Student: Take two layers with no tunnelling between them and a total filling of 1. A current runs in the first layer and none in the second, and yet both are said to show the Hall resistance h/e². How can a layer without current have a Hall voltage? And why should the value ignore how the electrons are shared?

Lecturer: We fix conventions and premises first. The layers a = 1, 2 are parallel to the xy plane, the magnetic field is Bẑ with B > 0, and the electron has charge −e with e > 0. The currents per unit width jₐ, the fields Eₐ and the vector potentials Aₐ are vectors in the plane. A Landau level has eB/h orbitals per unit area, the magnetic length is ℓ = √(ħ/(eB)), and νₐ is the occupied fraction of the level in layer a. There are four premises.

First, each layer has one active Landau level, of a single spin and valley, with the orbitals of the lowest level. All other levels are inert and carry no net current. The fillings obey ν₁ + ν₂ = 1 with 0 < ν₁ < 1.

Second, there is no tunnelling and no disorder, and the interactions depend on differences of coordinates. The electron numbers N₁ and N₂ are therefore separately conserved.

Third, the temperature is zero and the layers form a condensate: they share a stiff relative phase θ, with no vortices and no free charged excitations.

Fourth, the sample is a long strip, 0 < y < W, with uniform fillings, currents and fields, and no current passes through its sides.

Student: The third premise hides everything. What is θ the phase of?

Lecturer: Let c†ₐₖ create an electron in orbital k of layer a, and consider

|θ⟩ = ∏ₖ (√ν₁ exp(iθ) c†₁ₖ + √ν₂ c†₂ₖ) |0⟩.  (1)

Each orbital holds one electron shared between the layers, so the total filling is 1 for any ν₁. The order parameter is ⟨c†₂ₖ c₁ₖ⟩ = √(ν₁ν₂) exp(iθ). The third premise asks for an order parameter with such a phase; it does not require (1) itself to be the ground state.

Expand the product. The part with N₁ electrons in layer 1 carries the factor exp(iN₁θ). The Hamiltonian conserves N₁ and does not connect different parts, so the mean energy is independent of a uniform θ. Stiffness means that a gradient of θ costs energy.

Student: A phase gradient depends on the gauge, and an energy cannot.

Lecturer: So we need the invariant combination. Without tunnelling each layer has its own gauge freedom. Under Aₐ → Aₐ + ∇χₐ an electron amplitude in layer a is multiplied by exp(−ieχₐ/ħ), so θ changes by −e(χ₁ − χ₂)/ħ. The vector

Q = ∇θ + (e/ħ)(A₁ − A₂)  (2)

is unchanged. The stiffness premise is that, for |Q|ℓ ≪ 1, the energy per unit area contains the term

u = S|Q|²/2, with S > 0.  (3)

The stiffness S may depend on the imbalance and on the layer spacing.

Student: I still see no electric field. What moves the phase?

Lecturer: The part with N₁ electrons in layer 1 evolves with the factor exp(−iU(N₁)t/ħ), where U(N₁) is its energy at fixed total number. Moving one electron from layer 2 to layer 1 costs μ₁ − μ₂, the difference of the electrochemical potentials. In a large system we expand U to first order about the mean N₁, so that the factor exp(iN₁θ) becomes exp(iN₁[θ − (μ₁ − μ₂)t/ħ]). This is the Josephson relation, which we apply locally:

ħ ∂θ/∂t = −(μ₁ − μ₂).  (4)

The voltage of layer a is Vₐ = −μₐ/e, and its field is Eₐ = −∇Vₐ − ∂Aₐ/∂t. With uniform fillings the chemical part of μₐ has no gradient, so Eₐ is the electric field in that layer. Now differentiate (2) in time. Without vortices θ is smooth, so its space and time derivatives commute, and (4) gives

ħ ∂Q/∂t = −∇(μ₁ − μ₂) + e ∂(A₁ − A₂)/∂t = −e(E₁ − E₂).  (5)

A difference between the two fields winds up the phase.

Student: And the currents? If you simply postulate a Hall conductivity e²/h, you have assumed half the answer.

Lecturer: We derive it. With the kinetic momentum P = p + eA, the guiding centre of an electron has the coordinates X = x − P_y/(eB) and Y = y + P_x/(eB). From [P_x, P_y] = −iħeB and [x, P_x] = [y, P_y] = iħ it follows that [X, Y] = iℓ². Within one Landau level a uniform field adds the energy e(E_x X + E_y Y), and Heisenberg's equation gives

dX/dt = E_y/B,  dY/dt = −E_x/B.

This is the drift velocity E × ẑ/B. Multiplied by the charge density −eνₐ(eB/h), it gives the current νₐ(e²/h) ẑ × Eₐ in layer a.

The interactions also move the guiding centres. However, the sum of all guiding centres over both layers generates a common translation of all electrons, so by the second premise it commutes with the interactions. Whatever current they add to one layer they take from the other. Call that current jₛ in layer 1. A current density is minus the derivative of the energy density with respect to the vector potential, so (2) and (3) give

jₛ = −∂u/∂A₁ = −(eS/ħ) Q.  (6)

The derivative with respect to A₂ has the opposite sign, as required. The layer currents are therefore

j₁ = ν₁(e²/h) ẑ × E₁ + jₛ,
j₂ = ν₂(e²/h) ẑ × E₂ − jₛ,  (7)

and (5) and (6) combine into

∂jₛ/∂t = (e²S/ħ²)(E₁ − E₂).  (8)

Student: Now you will declare the phase static. But a voltage between the layers makes θ rotate, by your own equation (4).

Lecturer: A uniform μ₁ − μ₂ rotates θ at the same rate everywhere and leaves Q alone. What has to be static is Q. In a steady state the currents and fields are independent of time, so by (7) jₛ is constant. Since S > 0, equation (8) then forces

E₁ = E₂ = E.  (9)

Add the two lines of (7). The supercurrent jₛ cancels, and ν₁ + ν₂ = 1 leaves

j₁ + j₂ = (e²/h) ẑ × E.  (10)

In our convention this reads σ_yx = −σ_xy = e²/h and σ_xx = 0 for the total current. For a vector in the plane (ẑ × E) × ẑ = E, so the inverse relation is

E₁ = E₂ = (h/e²)(j₁ + j₂) × ẑ.  (11)

Let ρ_xy be the matrix in the layer indices that gives E_x in layer a from j_y in layer b, and define ρ_xx likewise from j_x. Writing matrices row by row, we have

ρ_xy = (h/e²) [[1, 1], [1, 1]],  ρ_xx = 0.  (12)

Neither the imbalance nor S appears.

Student: Translate that into what the voltmeters read.

Lecturer: Let the layers carry the currents I₁ and I₂ along x, so that jₐ = (Iₐ/W) x̂. Define the Hall voltage of a layer as V_H = V(y = W) − V(y = 0) = −W E_y, and its longitudinal voltage over a length L as V_L = L E_x. Since x̂ × ẑ = −ŷ, equation (11) gives in each layer

V_H = (h/e²)(I₁ + I₂),  V_L = 0.  (13)

In the drag arrangement I₁ = I and I₂ = 0. The Hall resistance V_H/I is then h/e² in the drive layer and h/e², with the same sign, in the drag layer. In counterflow I₁ = I and I₂ = −I. The Hall voltage and the longitudinal voltage then vanish in both layers, although each layer carries a current.

Student: That is my first objection again. The drag layer feels a field, so its electrons must drift. And the imbalance cannot just disappear.

Lecturer: They do drift, and the imbalance goes into the supercurrent. Insert (9) and (10) into the first line of (7), which gives j₁ = ν₁(j₁ + j₂) + jₛ, or

jₛ = ν₂ j₁ − ν₁ j₂.  (14)

In the drag arrangement the drift currents are ν₁I in layer 1 and ν₂I in layer 2. The supercurrent adds ν₂I to layer 1, bringing it to I, and removes ν₂I from layer 2, bringing it to zero. In counterflow (14) gives jₛ = j₁: the supercurrent carries everything, and by (8) a constant supercurrent needs no field.

If you strike jₛ out of (7), the layers decouple. The drive layer then has the Hall resistance h/(ν₁e²) and the drag layer has no voltage. The condensate is what replaces these values by (13).

Student: The matrix in (12) has zero determinant. How can it be the inverse of a conductivity?

Lecturer: It is the limit of one. Let all fields and currents grow as exp(st) with a real rate s > 0. Represent each vector in the plane by a complex number, such as E_x + iE_y, so that ẑ × becomes multiplication by i. Equation (8) gives jₛ = (e²/h) g (E₁ − E₂) with g = 2πS/(ħs), and (7) yields the conductivity matrix

σ = (e²/h) [[g + iν₁, −g], [−g, g + iν₂]].

The bracketed matrix has the determinant ig − ν₁ν₂, which is not zero. Hence

σ⁻¹ = (h/e²) [[g + iν₂, g], [g, g + iν₁]] / (ig − ν₁ν₂).  (15)

The steady limit s → 0 is g → ∞, and every entry tends to −ih/e². Multiplication by −i is the operation j → j × ẑ, so we recover (11). The zero determinant expresses the divergence of the counterflow conductivity.

The Hall resistances of the drive and drag layers start from their decoupled values, h/(ν₁e²) and zero, and merge at h/e² as g grows, while that of layer 1 in counterflow falls to zero. The curves show V_H/I against g, taken from the imaginary part of (15) with ν₁ = 0.7 and ν₂ = 0.3. Each is halfway to its steady value at g = ν₁ν₂, so the imbalance sets where the crossover lies but not where it ends.

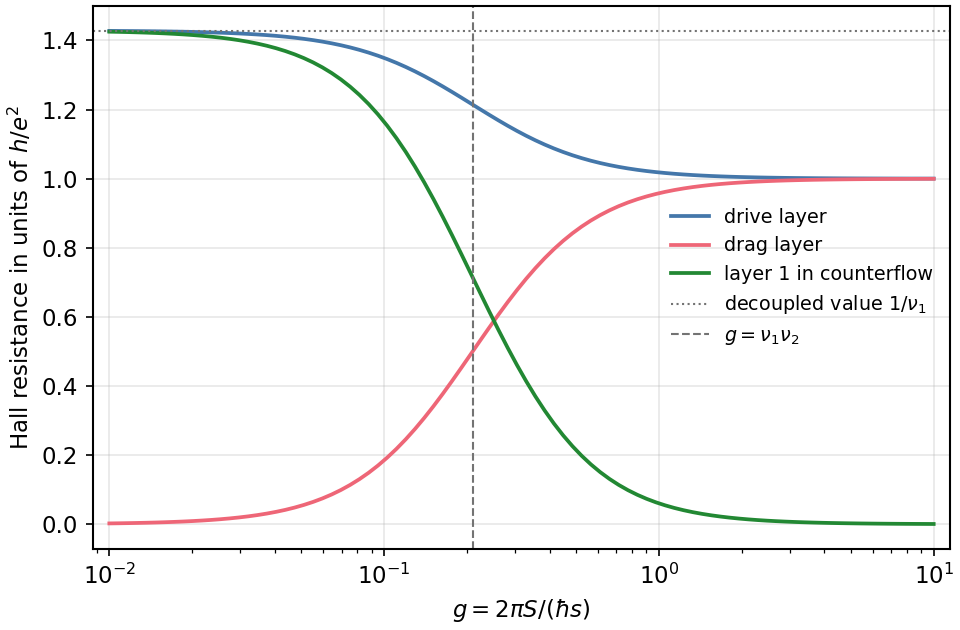

Student: Then does a quantised drag by itself prove that there is a condensate?

Lecturer: No, and the Halperin (m, m, n) states show why. Let z and w denote (x − iy)/ℓ for electrons in layers 1 and 2. For a positive odd m and an integer n with 0 ≤ n ≤ m, the wave function is

Ψ = ∏(k<l) (zₖ − zₗ)ᵐ · ∏(k<l) (wₖ − wₗ)ᵐ · ∏(k,l) (zₖ − wₗ)ⁿ · exp(−Σ|zₖ|²/4 − Σ|wₖ|²/4).

For n < m we drop the condition of total filling 1 and replace the third premise. We suppose instead that the state has a gap, that it keeps this form when the flux through either layer changes slowly, and that its response is linear, local, isotropic and purely transverse.

The highest power of any one z is m(N₁ − 1) + nN₂. An orbital with power q peaks at the radius ℓ√(2q), which encloses q flux quanta h/e. Thus, to leading order in the electron numbers, a large disc threaded by the fluxes Φ₁ and Φ₂ in the two layers obeys

Σ_b K_ab N_b = (e/h) Φₐ,  K = [[m, n], [n, m]].  (16)

Apply this to a fixed disc of radius r inside the fluid, and vary the two fluxes slowly and independently. Faraday's law gives the azimuthal field through 2πr E_φ,a = −dΦₐ/dt. Charge conservation gives the outward current through 2πr j_r,a = e dNₐ/dt. The time derivative of (16) therefore reads

E_φ,a = −(h/e²) Σ_b K_ab j_r,b.

The azimuthal component of j × ẑ is −j_r, and the response is isotropic and transverse, so

Eₐ = (h/e²) Σ_b K_ab j_b × ẑ,  that is,  ρ_xy = K h/e².  (17)

The drive layer has the Hall resistance m h/e², and the drag layer has n h/e². In counterflow each layer has (m − n) h/e², referred to its own current. For (3, 3, 1) these are 3, 1 and 2 times h/e². That state has the same Hall drag as the condensate, but its counterflow Hall voltage does not vanish.

Student: And what singles out m = n = 1?

Lecturer: Put Φ₁ = Φ₂ in (16) and subtract the two rows, which gives (m − n)(N₁ − N₂) = 0. For n < m the layers must be balanced, with ν₁ = ν₂ = 1/(m + n). For m = n = 1 both rows say ν₁ + ν₂ = 1, and the imbalance is free. The polynomial in Ψ is then, up to sign, the Vandermonde determinant of all the coordinates, which describes one filled level, as in (1). The matrix K becomes the matrix in (12), which we derived from the condensate without inverting K. Its null vector (1, −1) describes both the free transfer of charge between the layers and the current pattern that produces no voltage.

Student: Give me numbers, and check that the phase gradient is small enough for (3).

Lecturer: Take a model of a graphene double layer that is assumed to satisfy the four premises, with an assumed stiffness S = 0.5 meV. Let B = 15 T, ν₁ = 0.7, ν₂ = 0.3, W = 2000 nm and I = 10 nA. The magnetic length is 6.62 nm, and the active levels hold 2.54 × 10¹¹ and 1.09 × 10¹¹ electrons per cm².

In the drag arrangement both layers have the Hall resistance h/e² = 25813 Ω, so both show V_H = 0.258 mV and no longitudinal voltage. Without jₛ the drive layer would show 0.369 mV and the drag layer zero. The drift currents are 7.0 nA in layer 1 and 3.0 nA in layer 2, and the supercurrent of 3.0 nA adds to the first and cancels the second. By (6), |Q| = ħ|jₛ|/(eS), which gives |Q|ℓ = 8.2 × 10⁻⁵.

In counterflow the supercurrent is the full 10 nA, and |Q|ℓ = 2.7 × 10⁻⁴. Both values of |Q|ℓ are below a thousandth, so the condition attached to (3) is met. The layers then carry 10 nA in opposite directions, with zero Hall voltage and zero longitudinal voltage in each.